# Miner damage of a solder joint in narrow-band random vibration

We consider a solder joint on a vibrating board, loaded by stress cycles of nearly one frequency but of randomly varying amplitude. We derive the distribution of these amplitudes, sum the fatigue damage that they cause, and relate the mean damage rate to the mean life of the joint.

## Premises

The load is described by one scalar stress $\sigma(t)$ at the critical site of the joint. The time $t$ is operating time, a dot denotes a time derivative, and angle brackets denote an average over the ensemble of load histories.

**Premise 1: Gaussian stress.** The stress is a stationary Gaussian process of zero mean with a continuous first derivative. Its one-sided power spectral density $G(\nu)$ is defined per unit of ordinary frequency $\nu$, measured in hertz. The rms stress $s$ and the characteristic frequency $f$ are given by

$$
s^2=\langle\sigma^2\rangle=\int_0^\infty G(\nu)\,d\nu,\qquad
f^2=\frac{1}{s^2}\int_0^\infty \nu^2G(\nu)\,d\nu, \tag{1}
$$

and both are finite and positive.

**Premise 2: narrow band.** The spectrum is concentrated near $f$, and the stress is idealised as a sinusoid of slowly varying amplitude and phase. Between two successive upward crossings of zero it completes one fully reversed cycle with a single positive peak. The height of this peak is the amplitude $S$ of the cycle, and the cycle is counted at the instant of its peak.

**Premise 3: fatigue law.** Under fully reversed cycles of constant amplitude $S$, the joint fails after $N$ cycles, where

$$
N S^b=C. \tag{2}
$$

The positive constants $b$ and $C$ apply at all amplitudes, so that there is no endurance limit, and they refer to the temperature and frequency of operation. The amplitude is half the peak-to-peak range. A law written for the range, $N(2S)^b=C_{\mathrm{range}}$, therefore corresponds to $C=C_{\mathrm{range}}/2^b$.

**Premise 4: linear accumulation.** By the Palmgren–Miner rule, a cycle of amplitude $S_i$ adds the damage $1/N(S_i)$, whatever cycles preceded it. The damage after a time $t$ is

$$
D(t)=\sum_i\frac{1}{N(S_i)}=\frac1C\sum_i S_i^{\,b}, \tag{3}
$$

where the sum runs over the cycles counted up to $t$. The joint fails when $D$ reaches unity. Until then the damage changes neither the stress process nor the constants $b$ and $C$.

## Rate of level crossings

The amplitudes can be counted through the crossings of a stress level, and a crossing depends on both the stress and its rate of change. We therefore need the joint probability density of $\sigma$ and $v=\dot\sigma$ at one instant.

Differentiation is a linear operation, so $\sigma$ and $v$ are jointly Gaussian with zero means. It multiplies the spectral density by $(2\pi\nu)^2$, and Eq. (1) then gives the rms value $s_v$ of the stress rate:

$$
s_v^2=\int_0^\infty(2\pi\nu)^2G(\nu)\,d\nu=(2\pi f s)^2. \tag{4}
$$

Stationarity makes $\langle\sigma^2\rangle$ constant, so the covariance $\langle\sigma\dot\sigma\rangle=\tfrac12\,d\langle\sigma^2\rangle/dt$ vanishes. Uncorrelated jointly Gaussian variables are independent, and their joint density is the product

$$
p(\sigma,v)=\frac{1}{2\pi s s_v}\exp\left(-\frac{\sigma^2}{2s^2}-\frac{v^2}{2s_v^2}\right). \tag{5}
$$

Let $\lambda(a)$ be the mean number of upward crossings of the level $a$ per unit time. To first order in a short interval $dt$, such a crossing occurs if $v>0$ and the stress at the start of the interval lies between $a-v\,dt$ and $a$. This strip has width $v\,dt$, so the probability of a crossing is $dt\int_0^\infty v\,p(a,v)\,dv$. Dividing by $dt$ gives Rice's formula. With the density (5) and the integral $\int_0^\infty v\,e^{-v^2/2s_v^2}\,dv=s_v^2$, it becomes

$$
\lambda(a)=\int_0^\infty v\,p(a,v)\,dv
=\frac{s_v}{2\pi s}\,e^{-a^2/2s^2}
=f\,e^{-a^2/2s^2}, \tag{6}
$$

where the last step uses Eq. (4). Setting $a=0$ shows that the frequency $f$ defined by the spectrum is the mean rate of upward zero crossings. By Premise 2 it is also the mean number of cycles per unit time.

## Distribution of amplitudes

A cycle with a single positive peak crosses a level $a>0$ upward once if its amplitude exceeds $a$, and does not cross it if its amplitude is smaller. The mean rate of cycles with $S>a$ is therefore $\lambda(a)$, and their fraction among all cycles is

$$
P(S>a)=\frac{\lambda(a)}{\lambda(0)}=e^{-a^2/2s^2}. \tag{7}
$$

The probability density of the amplitude is the negative derivative of this fraction:

$$
p_S(a)=\frac{a}{s^2}\,e^{-a^2/2s^2},\qquad a\ge0. \tag{8}
$$

This is the Rayleigh density. Its moments follow from the substitution $x=a^2/2s^2$, for which $a=\sqrt2\,s\,x^{1/2}$ and $p_S(a)\,da=e^{-x}dx$. For any $q>-2$,

$$
\langle S^q\rangle=\int_0^\infty a^q p_S(a)\,da
=(\sqrt2\,s)^q\int_0^\infty x^{q/2}e^{-x}\,dx
=(\sqrt2\,s)^q\,\Gamma\!\left(1+\frac q2\right), \tag{9}
$$

by Euler's integral for the gamma function. For $q\le-2$ the integral diverges at its lower limit. The case $q=2$ gives $\langle S^2\rangle=2s^2$, in agreement with the mean square $S^2/2$ of a sinusoid of amplitude $S$.

## Expected damage rate

In a time $t$, the mean number of cycles with amplitudes between $a$ and $a+da$ is $f t\,p_S(a)\,da$. Each of them adds the damage $a^b/C$. The mean of a sum is the sum of the means whether or not its terms are correlated, so Eq. (3) gives

$$
\langle D(t)\rangle=\frac{ft}{C}\int_0^\infty a^b\,p_S(a)\,da=\frac{ft}{C}\,\langle S^b\rangle. \tag{10}
$$

The expected damage grows in proportion to time. Equation (9) with $q=b$ gives its rate, $r=d\langle D\rangle/dt$:

$$
\boxed{\,r=\frac{f}{C}\,(\sqrt2\,s)^b\,\Gamma\!\left(1+\frac b2\right)\,} \tag{11}
$$

This result holds under Premises 1 to 4 and requires no independence of successive amplitudes. Since $C$ has the dimension of stress to the power $b$, the rate has the dimension of inverse time.

A sinusoid of the same frequency and rms stress has amplitude $\sqrt2\,s$ and causes damage at the rate $f(\sqrt2\,s)^b/C$. The random load is thus more damaging by the factor $\Gamma(1+b/2)$ when $b>2$, where this factor exceeds unity. The constant amplitude $S_{\mathrm{eq}}$ that reproduces the rate (11) satisfies $fS_{\mathrm{eq}}^b/C=r$, whence

$$
S_{\mathrm{eq}}=\sqrt2\,s\left[\Gamma\!\left(1+\frac b2\right)\right]^{1/b}. \tag{12}
$$

The integrand of Eq. (10) shows how the damage is distributed over the amplitudes. It is proportional to $a^{b+1}e^{-a^2/2s^2}$, whose logarithmic derivative $(b+1)/a-a/s^2$ changes from positive to negative at

$$
a_*=s\sqrt{b+1}. \tag{13}
$$

The damage per unit amplitude peaks at $a_*$, above the most probable amplitude $s$ of the density (8). Starting the integral in Eq. (10) at a level $a$, and making the same substitution as in Eq. (9), gives the share of the expected damage that comes from cycles above that level:

$$
\Phi(a)=\frac{\Gamma\!\left(1+b/2,\;a^2/2s^2\right)}{\Gamma(1+b/2)}. \tag{14}
$$

Here $\Gamma(c,y)=\int_y^\infty x^{c-1}e^{-x}\,dx$ is the upper incomplete gamma function.

## Time to unit damage

The expected damage $rt$ reaches unity at the time

$$
T_0=\frac1r=\frac{C}{f\,(\sqrt2\,s)^b\,\Gamma(1+b/2)}. \tag{15}
$$

The life $T$ of an individual joint is the random time at which its own damage reaches unity. Its mean depends on how long the amplitudes remain correlated, which Premises 1 to 4 leave open. To see this, take a sinusoid of frequency $f$ with a uniformly distributed phase and an amplitude drawn once from the density (8). This is a stationary Gaussian process with the damage rate (11). Its life is $C/(fS^b)$ to within one period, and by the divergence noted below Eq. (9) the mean of this life is infinite for $b\ge2$. A further premise is needed to connect $\langle T\rangle$ with $T_0$.

**Premise 5: independent runs.** The joint is operated in statistically identical, mutually independent runs of duration $\tau$. Each run is taken to contain $n=f\tau$ cycles. Every amplitude has the density (8), and amplitudes within one run may be correlated in any way.

The damage $\Delta$ of one run then has the mean $\langle\Delta\rangle=n\langle S^b\rangle/C=r\tau$. The Cauchy–Schwarz inequality gives $(\sum_i S_i^b)^2\le n\sum_i S_i^{2b}$, so that $\langle\Delta^2\rangle\le n^2\langle S^{2b}\rangle/C^2$. Using Eq. (9) for both moments, we obtain

$$
\frac{\langle\Delta^2\rangle}{\langle\Delta\rangle^2}\le\kappa,\qquad
\kappa=\frac{\langle S^{2b}\rangle}{\langle S^b\rangle^2}=\frac{\Gamma(1+b)}{[\Gamma(1+b/2)]^2}. \tag{16}
$$

Let $M$ be the number of the run in which the joint fails, and let $D_M$ be the sum (3) continued to the end of that run. The damages of the runs are independent, identically distributed and non-negative, with positive mean and finite second moment, and $M$ is the first index at which their sum reaches unity. Under these conditions Wald's identity gives $\langle D_M\rangle=\langle M\rangle\langle\Delta\rangle$, and Lorden's inequality bounds the mean overshoot $\langle D_M\rangle-1$ by $\langle\Delta^2\rangle/\langle\Delta\rangle$. The overshoot cannot be negative, so with Eq. (16)

$$
1\le\langle M\rangle\,r\tau\le1+\kappa\,r\tau. \tag{17}
$$

Division by $r$ places $\langle M\rangle\tau$ between $T_0$ and $T_0+\kappa\tau$. Failure occurs during run $M$, so that $(M-1)\tau\le T\le M\tau$. Averaging this relation gives

$$
T_0-\tau\le\langle T\rangle\le T_0+\kappa\tau. \tag{18}
$$

Since $\kappa\ge1$, the relative difference between $\langle T\rangle$ and $T_0$ is at most $\kappa\tau/T_0$. Under Premises 1 to 5, the mean time to unit damage therefore tends to the inverse of the rate (11) as $\kappa\tau/T_0$ tends to zero.

## Stress from one board mode

To obtain $s$ and $f$ from the excitation, we model the board as one linear mode with natural frequency $f_n=\omega_n/2\pi$ and damping ratio $\zeta$. Its deflection $z$ relative to the mounting obeys

$$
\ddot z+2\zeta\omega_n\dot z+\omega_n^2z=-a_{\mathrm m}(t). \tag{19}
$$

The acceleration $a_{\mathrm m}$ of the mounting is taken to be zero-mean Gaussian noise with a constant one-sided spectral density $G_a$. The joint stress is taken to be $\sigma=Kz$ with constant $K$. A linear response to Gaussian noise is Gaussian, and with $u=\nu/f_n$ the stationary stress spectrum is

$$
G(\nu)=\frac{K^2G_a}{\omega_n^4}\,\frac{1}{(1-u^2)^2+4\zeta^2u^2}. \tag{20}
$$

Equation (1) then calls for the integrals

$$
J_k=\int_0^\infty\frac{u^k\,du}{(1-u^2)^2+4\zeta^2u^2},\qquad k=0,\,2.
$$

The substitution $u\to1/u$ shows that $J_0=J_2$. In their sum, the substitution $w=u-1/u$, with $dw=(1+u^{-2})\,du$, gives

$$
J_0+J_2=\int_{-\infty}^{\infty}\frac{dw}{w^2+4\zeta^2}=\frac{\pi}{2\zeta}.
$$

Each integral thus equals $\pi/4\zeta$. Since $d\nu=f_n\,du$, Eq. (1) yields

$$
s^2=\frac{K^2G_a f_n}{\omega_n^4}\,J_0=\frac{K^2G_a}{8\zeta\omega_n^3},\qquad
f=f_n\sqrt{\frac{J_2}{J_0}}=f_n. \tag{21}
$$

We take the damping to be light, $\zeta\ll1$, and adopt the cycle count of Premise 2 for this response. Equation (11) becomes

$$
r=\frac{f_n}{C}\left(\frac{K^2G_a}{4\zeta\omega_n^3}\right)^{b/2}\Gamma\!\left(1+\frac b2\right). \tag{22}
$$

With the other parameters fixed, $T_0$ is therefore proportional to $G_a^{-b/2}$ and to $\zeta^{b/2}$.

## Numerical illustration

Consider a tin–silver–copper (SAC) joint on an engine-mounted controller board whose mode lies at 400 Hz. The fatigue law is specified by one reference point, so that $C=N_{\mathrm{ref}}S_{\mathrm{ref}}^b$, and the response is taken to be stationary throughout each engine run. All parameters in the table are assumed, and the results belong to this model joint and not to a particular alloy or board.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Damping ratio | $\zeta$ | 0.02 |
| Acceleration spectral density | $G_a$ | 4 (m/s²)²/Hz |
| Joint stress per unit deflection | $K$ | 100 MPa/mm |
| Fatigue exponent | $b$ | 6 |
| Reference amplitude | $S_{\mathrm{ref}}$ | 20 MPa |
| Cycles to failure at $S_{\mathrm{ref}}$ | $N_{\mathrm{ref}}$ | 10⁷ |
| Duration of a run (one hour) | $\tau$ | 3600 s |

Equation (21) gives an rms deflection $s/K$ of 0.0397 mm and an rms stress $s$ of 3.97 MPa. The factor $\Gamma(1+b/2)$ equals 6, and the equivalent constant amplitude (12) is 7.57 MPa. The damage per unit amplitude peaks at $a_*$ = 10.5 MPa. By Eqs. (7) and (14), the cycles with amplitudes above $3s$ make up 1.11 % of all cycles and cause 34.2 % of the expected damage.

Compared with the cycles, whose density $p_S(a)$ peaks at $s$, the expected damage lies at much larger amplitudes, with its peak at $a_*$. The figure shows $p_S(a)$ and the damage density $a^b p_S(a)/\langle S^b\rangle$, each of unit area, for $b$ = 6 and $s$ = 3.97 MPa. The most frequent cycles do almost no damage, whereas the thin tail of $p_S$ beyond $3s$ accounts for about a third of the area under the damage curve.

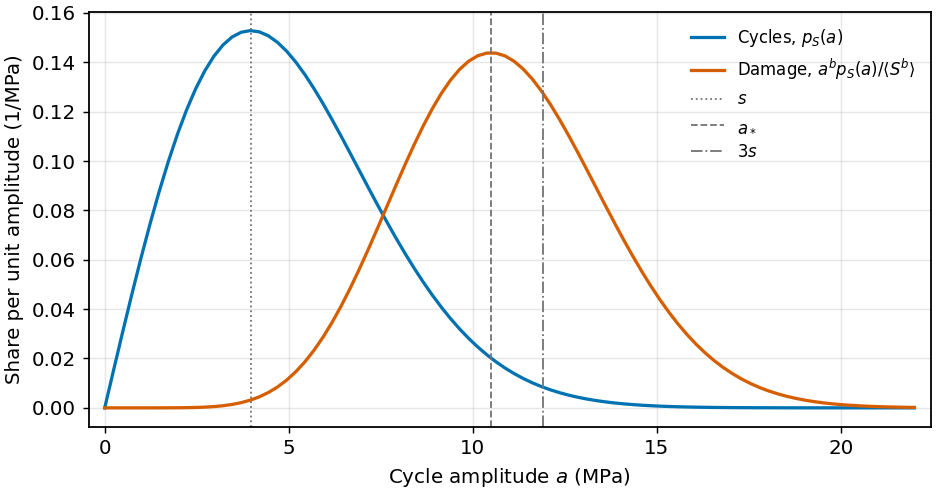

In terms of the reference point, Eq. (11) reads

$$
r=\frac{f}{N_{\mathrm{ref}}}\left(\frac{\sqrt2\,s}{S_{\mathrm{ref}}}\right)^{b}\Gamma\!\left(1+\frac b2\right),
$$

which gives a damage rate of 1.17 × 10⁻⁷ per second. The expected damage reaches unity at $T_0$ = 8.54 × 10⁶ s, after 3.41 × 10⁹ cycles or 2371 one-hour runs. Equation (16) gives $\kappa$ = 20, so that $\kappa\tau/T_0$ is 0.84 %. By Eq. (18), the mean life of the model joint lies between 2370 and 2391 hours of operation, within one percent of the inverse damage rate.